# Inertia-limited closing time of a parallel-plate actuator

## Statement

A rigid plate of mass $m$ faces a fixed electrode across a gap $g$. The facing area is $A$, and the gap has permittivity $\varepsilon$. The plate is held by a spring of stiffness $k$ and feels a viscous drag with coefficient $b$. It rests at the relaxed position of the spring until a voltage step of height $V$ is applied at $t=0$. Define

$$
\omega_0=\sqrt{\frac{k}{m}},\qquad Q=\frac{m\omega_0}{b},\qquad V_{\mathrm{PI}}=\sqrt{\frac{8kg^3}{27\varepsilon A}},\qquad T=\sqrt{\frac{mg^3}{\varepsilon AV^2}}. \tag{1}
$$

These are the natural angular frequency and the quality factor at zero voltage, the static pull-in voltage, and the inertial time scale. Under the premises listed in the next section, four results hold.

**A. Inertia-limited closing time.** With the spring force and the drag left out, the plate crosses the full gap in the time

$$
t_0=\frac{\pi}{2}\sqrt{\frac{mg^3}{\varepsilon AV^2}}=\frac{3\sqrt6\,\pi}{8}\,\frac{V_{\mathrm{PI}}}{\omega_0V}. \tag{2}
$$

The coefficient in the last form is 2.89.

**B. Frozen force.** If, in addition, the electrostatic force is held at its initial value, the crossing time becomes

$$
t_{\mathrm f}=2\sqrt{\frac{mg^3}{\varepsilon AV^2}}=\frac{3\sqrt6}{2}\,\frac{V_{\mathrm{PI}}}{\omega_0V}=\frac{4}{\pi}\,t_0. \tag{3}
$$

The coefficient is now 3.67, and the time exceeds $t_0$ by 27.3 %.

**C. Effect of the spring.** With the spring retained and no drag, the plate crosses the gap if and only if $\mu<1$, and its closing time is then

$$
t_{\mathrm k}=T\,K(\mu),\qquad \mu=\frac{27}{32}\left(\frac{V_{\mathrm{PI}}}{V}\right)^2. \tag{4}
$$

Here $K$ is the complete elliptic integral of the first kind, written as a function of the parameter $\mu$, the square of the modulus:

$$
K(\mu)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-\mu\sin^2\varphi}}.
$$

**D. Range of validity.** With both spring and drag retained, and provided that $\eta<1$, the plate crosses the gap in a time $t_{\mathrm c}$ that obeys

$$
t_0\le t_{\mathrm c}\le\frac{t_0}{\sqrt{1-\eta}},\qquad \eta=\frac{27}{32}\left(\frac{V_{\mathrm{PI}}}{V}\right)^2+\sqrt{\frac32}\;\frac{V_{\mathrm{PI}}}{QV}. \tag{5}
$$

Hence $t_{\mathrm c}/t_0\to1$ as the overdrive $V/V_{\mathrm{PI}}$ grows at fixed $Q$.

## Premises and conventions

1. **One coordinate.** The plate translates without tilting or bending. Its displacement $x$ is measured from the relaxed position toward the fixed electrode, so that the remaining gap is $g-x$. The mass $m$ is constant and includes everything that moves with the plate.
2. **Uniform field.** Both electrodes are equipotentials. The field between them is electrostatic, uniform and confined to the area $A$. A single medium of constant permittivity $\varepsilon$ fills the gap, and the electrodes carry no dielectric coating or trapped charge.
3. **Ideal voltage step.** The voltage across the gap is zero for $t<0$ and equals the constant $V>0$ for $t>0$. The source supplies whatever charge this requires.
4. **Linear mechanics.** The spring force is $-kx$ and the drag is $-b\,dx/dt$, with constants $k>0$ and $b\ge0$. No force other than these two and the electrostatic force acts during the travel.
5. **Release at rest.** At $t=0$ both $x$ and $dx/dt$ are zero.
6. **Closure.** A stop at $x_{\mathrm s}<g$ ends the travel, and the travel time is the time of first arrival there. The time to cross the full gap means the limit of this time as $x_{\mathrm s}\to g$.

SI units are used throughout. Results A and B follow from these premises after the spring force and the drag are deleted from the equation of motion. Results C and D give the effect of restoring them.

## The equation of motion

### Force at constant voltage

Since the field is uniform and confined to the area $A$, the capacitance is

$$
C(x)=\frac{\varepsilon A}{g-x}.
$$

Let the plate advance by $dx$ at constant voltage. The source delivers the charge $V\,dC$ and so does the work $V^2\,dC$. The field energy $CV^2/2$ rises by $V^2\,dC/2$. By conservation of energy the remainder, also $V^2\,dC/2$, is the work $F\,dx$ that the field does on the plate. Therefore

$$
F(x)=\frac{V^2}{2}\frac{dC}{dx}=\frac{\varepsilon AV^2}{2(g-x)^2}. \tag{6}
$$

The force is positive, which in the convention of premise 1 means that it pulls the plate toward the fixed electrode. With premise 4, Newton's second law reads

$$
m\frac{d^2x}{dt^2}+b\frac{dx}{dt}+kx=\frac{\varepsilon AV^2}{2(g-x)^2}. \tag{7}
$$

### Static pull-in voltage

At an equilibrium the time derivatives in (7) vanish, and the voltage that holds the plate at $x$ satisfies

$$
V^2=\frac{2k}{\varepsilon A}\,x(g-x)^2.
$$

The function $x(g-x)^2$ is zero at both ends of the interval $0\le x\le g$. Its derivative is $(g-x)(g-3x)$, so its maximum lies at $x=g/3$ and has the value $4g^3/27$. The largest voltage for which an equilibrium exists is thus given by

$$
V_{\mathrm{PI}}^2=\frac{8kg^3}{27\varepsilon A},
$$

which is the pull-in voltage defined in (1).

### Scaled form

Introduce the fractional travel $u=x/g$ and the scaled time $s=t/T$, and let a prime denote $d/ds$. Multiplying (7) by $T^2/(mg)$ gives

$$
u''+\frac{bT}{m}\,u'+\omega_0^2T^2\,u=\frac{\varepsilon AV^2T^2}{mg^3}\,\frac{1}{2(1-u)^2}.
$$

The first factor on the right equals one by the definition of $T$. For the coefficient of $u$, the pull-in voltage supplies $kg^3/(\varepsilon A)=27V_{\mathrm{PI}}^2/8$, so that

$$
\omega_0^2T^2=\frac{kg^3}{\varepsilon AV^2}=\frac{27}{8}\left(\frac{V_{\mathrm{PI}}}{V}\right)^2=4\mu,\qquad T=\frac{3\sqrt6}{4}\,\frac{V_{\mathrm{PI}}}{\omega_0V}. \tag{8}
$$

Write $\delta=bT/m=\omega_0T/Q$ for the coefficient of $u'$. The problem becomes

$$
u''+\delta\,u'+4\mu\,u=\frac{1}{2(1-u)^2},\qquad u(0)=u'(0)=0. \tag{9}
$$

The spring enters through $\mu$, which falls as $1/V^2$, and the drag through $\delta$, which falls as $1/V$.

### Energy balance

The terms of (9) are smooth for $u<1$, so the initial-value problem has a unique solution there. At the start $u''=1/2$, so the plate moves off toward the electrode. As long as $u'>0$, the position increases with time and the scaled speed can be regarded as a function of position, $u'=p(u)$. The chain rule then gives $u''=p\,dp/du$. Substitute this into (9), double both sides and integrate from $0$ to $u$, using $p(0)=0$ and

$$
\int_0^u\frac{dy}{(1-y)^2}=\frac{1}{1-u}-1=\frac{u}{1-u}.
$$

The result is

$$
p(u)^2=\frac{u}{1-u}-4\mu u^2-2\delta\int_0^up(y)\,dy. \tag{10}
$$

In units of $\varepsilon AV^2/(2g)$, the left side is the kinetic energy. The terms on the right are the work of the field, the energy stored in the spring and the energy lost to drag. Since $ds=du/p$, the time needed to reach the position $u$ is

$$
\tau(u)=T\int_0^u\frac{dy}{p(y)}. \tag{11}
$$

## Proof of A: motion limited by inertia

### Trajectory and closing time

Set $\mu=\delta=0$ in (10). The speed is then

$$
p_0(u)=\sqrt{\frac{u}{1-u}}. \tag{12}
$$

It is positive for all $0<u<1$, so the plate does not turn back, and (11) applies over the whole gap:

$$
\tau_0(u)=T\int_0^u\sqrt{\frac{1-y}{y}}\;dy.
$$

The integrand behaves as $y^{-1/2}$ at the lower limit, so the integral converges. Put $y=\sin^2\vartheta$ with $0\le\vartheta\le\pi/2$. Then $dy=2\sin\vartheta\cos\vartheta\,d\vartheta$, the square root equals $\cot\vartheta$, and the product of the two is $2\cos^2\vartheta\,d\vartheta=(1+\cos2\vartheta)\,d\vartheta$. With $\theta$ for the upper limit of $\vartheta$, the trajectory in parametric form is

$$
x=g\sin^2\theta,\qquad t=T\,(\theta+\sin\theta\cos\theta).
$$

Eliminating $\theta$ gives the time to reach any position:

$$
\tau_0(u)=T\left[\arcsin\sqrt u+\sqrt{u(1-u)}\right]. \tag{13}
$$

As $u\to1$ the first term in the bracket tends to $\pi/2$ and the second to zero. Hence $t_0=\pi T/2$, which is the first form of (2). Inserting $T$ from (8) gives the second form and completes the proof.

The stiffness cancels from the second form, because $V_{\mathrm{PI}}/\omega_0=\sqrt{8mg^3/(27\varepsilon A)}$. The time $t_0$ is therefore fixed by the mass per electrode area, the gap, the permittivity and the voltage. It is proportional to $(m/A)^{1/2}$, to $g^{3/2}$ and to $1/V$.

### Distribution of the time over the gap

At $u=1/2$, equation (13) gives $\tau_0=T(\pi/4+1/2)$. The first half of the gap thus takes the fraction $1/2+1/\pi$ of the closing time, or 81.8 %.

A stop at $u_{\mathrm s}=x_{\mathrm s}/g$ shortens the time by

$$
t_0-\tau_0(u_{\mathrm s})=T\int_{u_{\mathrm s}}^1\sqrt{\frac{1-y}{y}}\;dy.
$$

On this interval $1\le y^{-1/2}\le u_{\mathrm s}^{-1/2}$, and the integral of $\sqrt{1-y}$ is $\tfrac23(1-u_{\mathrm s})^{3/2}$. It follows that

$$
\frac23(1-u_{\mathrm s})^{3/2}\le\frac{t_0-\tau_0(u_{\mathrm s})}{T}\le\frac{2}{3\sqrt{u_{\mathrm s}}}(1-u_{\mathrm s})^{3/2}. \tag{14}
$$

The time saved vanishes as the power $3/2$ of the residual gap. The limit in premise 6 is therefore finite, although the force (6) and the speed (12) both diverge as $u\to1$.

### Arrival at the stop

Restoring units in (12) gives the speed and the kinetic energy on arrival:

$$
v_{\mathrm s}=\frac gT\sqrt{\frac{u_{\mathrm s}}{1-u_{\mathrm s}}},\qquad E_{\mathrm s}=\frac12mv_{\mathrm s}^2=\frac{\varepsilon AV^2}{2g}\,\frac{u_{\mathrm s}}{1-u_{\mathrm s}}. \tag{15}
$$

The energy equals $V^2[C(x_{\mathrm s})-C(0)]/2$, which is half the work done by the source during the travel. For a given device the travel time varies as $1/V$ and $E_{\mathrm s}$ as $V^2$. Halving the time by raising the voltage therefore quadruples the energy brought to the stop.

## Proof of B: the frozen force

Replace $F(x)$ by its initial value $F(0)=\varepsilon AV^2/(2g^2)$, again without spring or drag. Equation (9) reduces to $u''=1/2$, and its solution from rest is $u=s^2/4$. The time to reach $u$ is

$$
\tau_{\mathrm f}(u)=2\sqrt u\,T. \tag{16}
$$

At $u=1$ this is the first form of $t_{\mathrm f}$ in (3). Division by $t_0=\pi T/2$ gives the ratio $4/\pi$, and (8) gives the coefficient $3\sqrt6/2$. This proves (3).

The comparison extends to any stop position. In the integral for $\tau_0(u)$ substitute $y=uz^2$, so that $dy/\sqrt y=2\sqrt u\,dz$. Dividing by (16) leaves

$$
\frac{\tau_0(u)}{\tau_{\mathrm f}(u)}=\int_0^1\sqrt{1-uz^2}\;dz. \tag{17}
$$

For every $z>0$ the integrand decreases as $u$ increases. The ratio therefore falls steadily from 1 at $u=0$ to the area of a quarter of the unit disc, $\pi/4$, at $u=1$. The frozen force overestimates the inertia-limited time for every stop position, and $4/\pi$ is the least upper bound of the factor by which it does so. The sign of the error agrees with (6), since the force at every $x>0$ exceeds $F(0)$.

## Proof of C: the spring restored

### Condition for closure

Keep $\mu>0$ and set $\delta=0$. Factoring $p_0^2$ out of (10) gives the speed $p_{\mathrm k}$ of the undamped plate:

$$
p_{\mathrm k}(u)^2=p_0(u)^2\left[1-4\mu\,u(1-u)\right]. \tag{18}
$$

The product $4u(1-u)$ has its maximum, 1, at $u=1/2$. There are three cases.

- If $\mu>1$, the bracket changes sign at some $u<1/2$. The plate cannot pass this point, because $p_{\mathrm k}^2$ would be negative beyond it.
- If $\mu=1$, the bracket is $(1-2u)^2$. The integral (11) diverges logarithmically at $u=1/2$, so the plate does not reach the middle of the gap in a finite time.
- If $\mu<1$, the bracket is at least $1-\mu>0$ everywhere, and the plate crosses the gap.

The condition $\mu<1$ is the same as $V>\sqrt{27/32}\,V_{\mathrm{PI}}$. An undamped plate is thus closed by any step higher than 0.919 times the static pull-in voltage.

### Closing time

Insert (18) into (11) and substitute $y=\sin^2\vartheta$ as before. Since $4y(1-y)=\sin^2(2\vartheta)$, the time to reach $u=\sin^2\theta$ is

$$
\tau_{\mathrm k}(u)=T\int_0^{\theta}\frac{1+\cos2\vartheta}{\sqrt{1-\mu\sin^2(2\vartheta)}}\;d\vartheta. \tag{19}
$$

For the full gap $\theta=\pi/2$. With $\varphi=2\vartheta$,

$$
t_{\mathrm k}=\frac T2\int_0^{\pi}\frac{1+\cos\varphi}{\sqrt{1-\mu\sin^2\varphi}}\;d\varphi.
$$

Under the reflection $\varphi\to\pi-\varphi$ the denominator is unchanged and $\cos\varphi$ changes sign, so the cosine term integrates to zero. The remaining term is symmetric about $\pi/2$, and its integral is twice $K(\mu)$. This proves (4). Since $K(0)=\pi/2$, equation (2) is recovered at $\mu=0$.

### Size of the spring correction

For $\mu<1$ the binomial series

$$
(1-\mu\sin^2\varphi)^{-1/2}=\sum_{n=0}^{\infty}a_n\mu^n\sin^{2n}\varphi,\qquad a_n=\frac{1}{4^n}\binom{2n}{n},
$$

converges uniformly in $\varphi$ and may be integrated term by term. By Wallis's formula, the integral of $\sin^{2n}\varphi$ from $0$ to $\pi/2$ is $\pi a_n/2$. Hence

$$
\frac{t_{\mathrm k}}{t_0}=\sum_{n=0}^{\infty}a_n^2\mu^n=1+\frac{\mu}{4}+\frac{9\mu^2}{64}+\dots
$$

All terms are positive. Because $a_{n+1}/a_n=(2n+1)/(2n+2)<1$, no coefficient after the first exceeds $a_1^2=1/4$. Truncating the series gives a lower bound, and comparing it with a geometric series gives an upper bound:

$$
1+\frac{\mu}{4}\le\frac{t_{\mathrm k}}{t_0}\le1+\frac{\mu}{4(1-\mu)}. \tag{20}
$$

The leading relative correction is $\mu/4=(27/128)(V_{\mathrm{PI}}/V)^2$. The table evaluates (4) and (20) for several overdrives.

| $V/V_{\mathrm{PI}}$ | $\mu$ | Lower bound | $t_{\mathrm k}/t_0$ | Upper bound |
|---|---|---|---|---|
| 1 | 0.844 | 1.2109 | 1.5089 | 2.3500 |
| 2 | 0.211 | 1.0527 | 1.0601 | 1.0668 |
| 3 | 0.0938 | 1.0234 | 1.0248 | 1.0259 |
| 5 | 0.0338 | 1.0084 | 1.0086 | 1.0087 |

The series shows that $K$ increases with $\mu$, so $t_{\mathrm k}/t_0$ decreases as the voltage rises. Solving (4) numerically, the spring adds less than 1 % to $t_0$ once $V/V_{\mathrm{PI}}$ exceeds 4.64. The frozen-force time $t_{\mathrm f}$ of (3) coincides with $t_{\mathrm k}$ at $V/V_{\mathrm{PI}}$ = 1.14. At every higher voltage it is longer than $t_{\mathrm k}$.

Compared with the frozen-force time, which stays at 1.27 $t_0$ at every voltage, the closing time $t_{\mathrm k}$ is longer only near pull-in and falls from 1.51 $t_0$ at $V=V_{\mathrm{PI}}$ toward $t_0$. The figure shows these times against the overdrive, together with the lower bound of (20) and the upper bound of (5), which also allows for drag and is drawn for an assumed $Q$ of 1000. Both bounds approach $t_0$ as the overdrive grows, and the lower one follows $t_{\mathrm k}$ more closely.

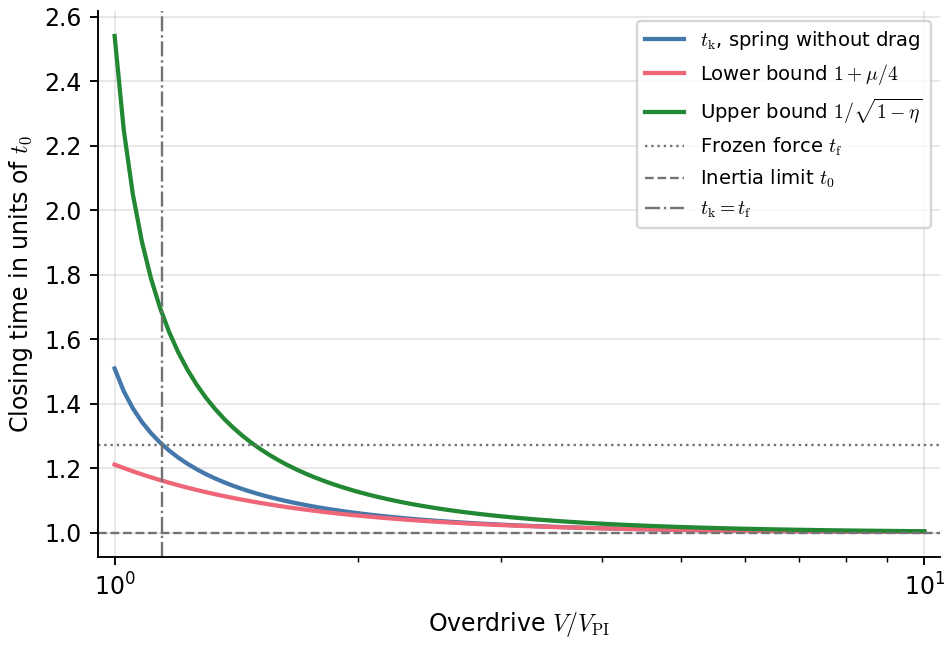

## Proof of D: spring and drag together

Consider the interval of travel, beginning at $u=0$, on which the speed is positive. There the spring term and the drag term of (10) both reduce $p^2$, so that

$$
p(u)\le p_{\mathrm k}(u)\le p_0(u).
$$

This upper bound on the speed limits the energy lost to drag. Using $1-y\ge1-u$ for $y\le u$,

$$
\int_0^up\,dy\le\int_0^u\sqrt{\frac{y}{1-y}}\;dy\le\frac{2u^{3/2}}{3\sqrt{1-u}}=\frac23\sqrt{u(1-u)}\;p_0^2\le\frac13\,p_0^2.
$$

The last step uses $u(1-u)\le1/4$. The same inequality applied to (18) gives $p_{\mathrm k}^2\ge(1-\mu)p_0^2$. Inserting both estimates into (10) yields

$$
p^2\ge p_{\mathrm k}^2-\frac{2\delta}{3}\,p_0^2\ge\left(1-\mu-\frac{2\delta}{3}\right)p_0^2. \tag{21}
$$

By (8) and $\delta=\omega_0T/Q$, the quantity $2\delta/3$ equals $\sqrt{3/2}\,V_{\mathrm{PI}}/(QV)$. The sum $\mu+2\delta/3$ is therefore the $\eta$ of (5).

If $\eta<1$, the right side of (21) is positive and increases with $u$. The speed then cannot return to zero, and the interval of positive speed extends over the whole gap. Taking reciprocals in $\sqrt{1-\eta}\,p_0\le p\le p_0$ and integrating according to (11) gives

$$
\tau_0(u)\le\tau(u)\le\frac{\tau_0(u)}{\sqrt{1-\eta}} \tag{22}
$$

for every stop position. The limit $u\to1$ proves (5).

The share of the drag can be bounded separately. Putting $p_0^2\le p_{\mathrm k}^2/(1-\mu)$ into the middle expression of (21) gives $p^2\ge p_{\mathrm k}^2(1-\eta)/(1-\mu)$. Together with $p\le p_{\mathrm k}$, this leads to

$$
\tau_{\mathrm k}(u)\le\tau(u)\le\tau_{\mathrm k}(u)\sqrt{\frac{1-\mu}{1-\eta}}. \tag{23}
$$

Within premises 1 to 6, the closing time is thus given by (2) with a relative error that vanishes with $\eta$. The two terms of $\eta$ are small when $V\gg V_{\mathrm{PI}}$ and $QV\gg V_{\mathrm{PI}}$, respectively. For $Q\ge1$ the first of these conditions implies the second.

## Numerical illustration: a gap-closing latch in a vacuum package

Take a model of a polysilicon latch. Its shuttle is a rectangular bar of length $L$, width $w$ and thickness $h$, which moves in the plane of the chip along its width. One sidewall faces the fixed electrode, so $A=Lh$ and $m=\rho Lwh$, where $\rho$ is the density. The suspension is taken as massless, and the catch exerts no force before the shuttle reaches the stop. The vacuum sets $\varepsilon=\varepsilon_0$, and all losses are represented by a constant $Q$. Every parameter in the table is an assumed round value, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Density $\rho$ | 2300 kg/m³ |
| Length $L$ | 500 µm |
| Width $w$ | 40 µm |
| Thickness $h$ | 20 µm |
| Gap $g$ | 2 µm |
| Travel to the stop $x_{\mathrm s}$ | 1.8 µm |
| Stiffness $k$ | 1 N/m |
| Quality factor $Q$ | 1000 |

**Scales.** The mass is 9.20 × 10⁻¹⁰ kg and the electrode area is 0.0100 mm². Equation (1) gives a natural frequency $\omega_0/2\pi$ of 5.25 kHz and a pull-in voltage of 5.17 V. A step of 30 V is applied, which is an overdrive of 5.80. For this shape $m/A=\rho w$, so

$$
T=\sqrt{\frac{\rho wg^3}{\varepsilon_0V^2}}
$$

is independent of the length and thickness of the bar. Its value is 9.61 µs. The scaled parameters are $\mu$ = 0.0251, $\delta$ = 3.17 × 10⁻⁴ and $\eta$ = 0.0253, so the condition $\eta<1$ of result D is met.

**Full gap.** Equation (2) gives $t_0$ = 15.10 µs. By (5), the closing time with spring and drag lies between this value and 15.29 µs. With the spring and without drag, (4) gives $t_{\mathrm k}$ = 15.19 µs, which is 0.64 % above $t_0$. By (23), the drag adds at most a further 0.011 %. The frozen force gives $t_{\mathrm f}$ = 19.22 µs, which lies above the upper bound.

**Travel to the stop.** The stop is at $u_{\mathrm s}$ = 0.90. Equation (13) gives an inertia-limited travel time of 14.89 µs. This is shorter than $t_0$ by 0.209 µs, between the limits of 0.203 µs and 0.214 µs set by (14). By (15), the inertia-limited speed on arrival is 0.624 m/s, and the kinetic energy is 179 pJ.

With the spring included, numerical integration of (19) gives 14.983 µs. With the drag as well, (23) confines the travel time between that value and 14.984 µs. The model latch therefore reaches its stop after 15.0 µs. Relative to the value from (19), the inertia-limited formula (13) is too short by 0.64 %, while the frozen-force formula (16), at 18.2 µs, is too long by 22 %.